\textbf{Problem.} An electron of mass $m$ is bound to a fixed point nucleus of charge $Ze$; take hydrogen, $Z=1$. The data are $a_0=0.05292$ nm, $E_h=\alpha^2mc^2=27.211$ eV and $1/\alpha=137.036$. The spin--orbit operator annihilates s functions, so the Pauli Hamiltonian consists of the nonrelativistic, mass-velocity and Darwin terms
\begin{align}
H_0&=E_h\left(-\tfrac12a_0^2\nabla^2-Za_0/r\right),\\
H_{\rm mv}&=-\frac{p^4}{8m^3c^2}=-\frac{u\,a_0^4}{8}\,\frac{p^4}{\hbar^4},\\
H_{\rm D}&=\frac{\pi Z}{2}\,u\,a_0^3\,\delta^3(\mathbf r),
\end{align}
where $u=\alpha^2E_h=1.449$ meV. Consider the normalized functions
\begin{equation}
\chi_S=(\zeta^3/\pi)^{1/2}e^{-\zeta r},\qquad
\chi_G=(2\beta/\pi)^{3/4}e^{-\beta r^2}.
\end{equation}
(a) For each, find $\Delta E=\langle H_{\rm mv}+H_{\rm D}\rangle$ at the exponent that minimizes $\langle H_0\rangle$. (b) Find the Gaussian's Pauli energy at $\beta=20000\,a_0^{-2}$. Is that energy bounded below as $\beta$ varies?

\textbf{Solution.} \emph{Predict first: do you need four derivatives?}

Two suffice. We define $\langle p^4\rangle$ as the squared norm of $p^2\chi$, while the delta function samples the density at the nucleus:
\begin{equation}
\langle H_{\rm mv}\rangle=-\frac{u\,a_0^4}{8}\int(\nabla^2\chi)^2\,d^3r,\qquad
\langle H_{\rm D}\rangle=\frac{\pi Z}{2}\,u\,a_0^3\,\chi(0)^2.
\end{equation}
For s functions, $\nabla^2\chi=\chi''+2\chi'/r$ and $d^3r=4\pi r^2dr$.

\textbf{Slater function.} Differentiation gives $\nabla^2\chi_S=(\zeta^2-2\zeta/r)\chi_S$. Radial integration gives $\langle r^{-1}\rangle=\zeta$ and $\langle r^{-2}\rangle=2\zeta^2$.

\emph{Square the bracket and predict the coefficient of $\zeta^4$.}

\begin{equation}
\langle p^4\rangle/\hbar^4=\zeta^4-4\zeta^3\langle r^{-1}\rangle+4\zeta^2\langle r^{-2}\rangle=5\zeta^4.
\end{equation}
With $\chi_S(0)^2=\zeta^3/\pi$,
\begin{equation}
\Delta E_S=u\left[-\tfrac58(\zeta a_0)^4+\tfrac12Z(\zeta a_0)^3\right].
\end{equation}
The energy $\langle H_0\rangle=E_h[\tfrac12(\zeta a_0)^2-Z\zeta a_0]$ is least at $\zeta=Z/a_0$, where $\chi_S$ is the 1s eigenfunction of $H_0$. The first-order shift is therefore
\begin{equation}
\Delta E_S=-\frac{Z^4u}{8}=(-0.9057+0.7245)\ \text{meV}=-0.1811\ \text{meV}.
\end{equation}

\textbf{Gaussian function.} Now $\nabla^2\chi_G=(4\beta^2r^2-6\beta)\chi_G$, with $\langle r^2\rangle=3/(4\beta)$ and $\langle r^4\rangle=15/(16\beta^2)$. Hence
\begin{equation}
\langle p^4\rangle/\hbar^4=16\beta^4\langle r^4\rangle-48\beta^3\langle r^2\rangle+36\beta^2=15\beta^2.
\end{equation}
Using $\langle r^{-1}\rangle=2\sqrt{2\beta/\pi}$ and the dimensionless exponent $x=\beta a_0^2$,
\begin{align}
\langle H_0\rangle&=E_h\left[\tfrac32x-2Z\sqrt{2x/\pi}\right],\label{eq:nr}\\
\Delta E_G&=u\left[-\frac{15}{8}x^2+\frac{\pi Z}{2}\left(\frac{2x}{\pi}\right)^{3/2}\right].\label{eq:rel}
\end{align}
The derivative of \eqref{eq:nr} vanishes at $x=8Z^2/(9\pi)$, that is, $\beta=101$ nm$^{-2}$. There $\langle H_0\rangle=-4Z^2E_h/(3\pi)=-11.5$ eV, a fraction $0.849$ of the 1s energy $-Z^2E_h/2$.

\emph{Predict: does the Gaussian recover as large a fraction of the shift?}

Substitution in \eqref{eq:rel} gives
\begin{equation}
\begin{split}
\Delta E_G&=\frac{-40+32}{27\pi^2}Z^4u\\
&=(-0.2175+0.1740)\ \text{meV}=-0.0435\ \text{meV}.
\end{split}
\end{equation}
The fraction is smaller: $\Delta E_G/\Delta E_S=64/(27\pi^2)=0.240$.

\textbf{Tightening the Gaussian.} \emph{Predict which power of $x$ wins as $x$ grows.}

The Pauli energy $E_P$ is the sum of \eqref{eq:nr} and \eqref{eq:rel}. At $x=20000$,
\begin{equation}
E_P=(810.2-1083.5)\ \text{keV}=-273.3\ \text{keV},
\end{equation}
which lies below the 1s energy. The positive kinetic and Darwin terms grow as $x$ and $x^{3/2}$, but the negative mass-velocity term grows as $x^2$:
\begin{equation}
\lim_{x\to\infty}\frac{E_P}{x^2}=-\frac{15}{8}\,u<0.
\end{equation}
Thus $E_P\to-\infty$. This is variational collapse: the Pauli energy has no global minimum from which to determine the exponent.

Compared with the nonrelativistic energy $\langle H_0\rangle$, which keeps rising as the Gaussian tightens, the Pauli energy $E_P$ plotted against $x$ for $Z=1$ passes through a maximum and then falls. At the marked exponent of part (b), $x=20000$, it is already far below the 1s energy. On this keV scale the 1s energy is indistinguishable from zero, and the shallow minimum near $x=0.283$, only a local one for $E_P$, is too small to see.

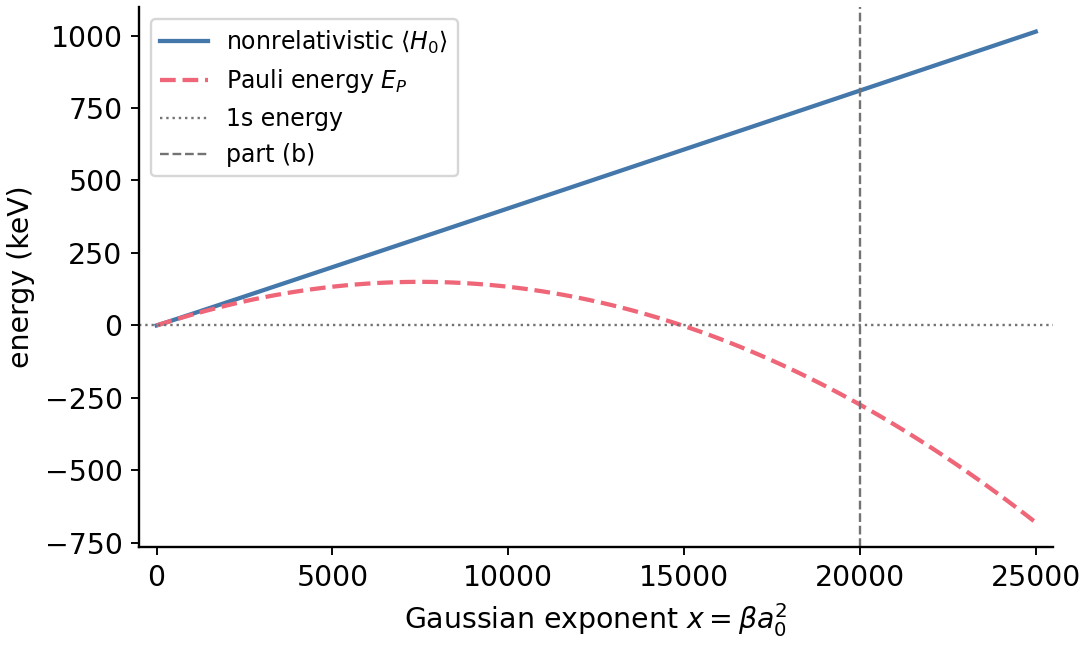

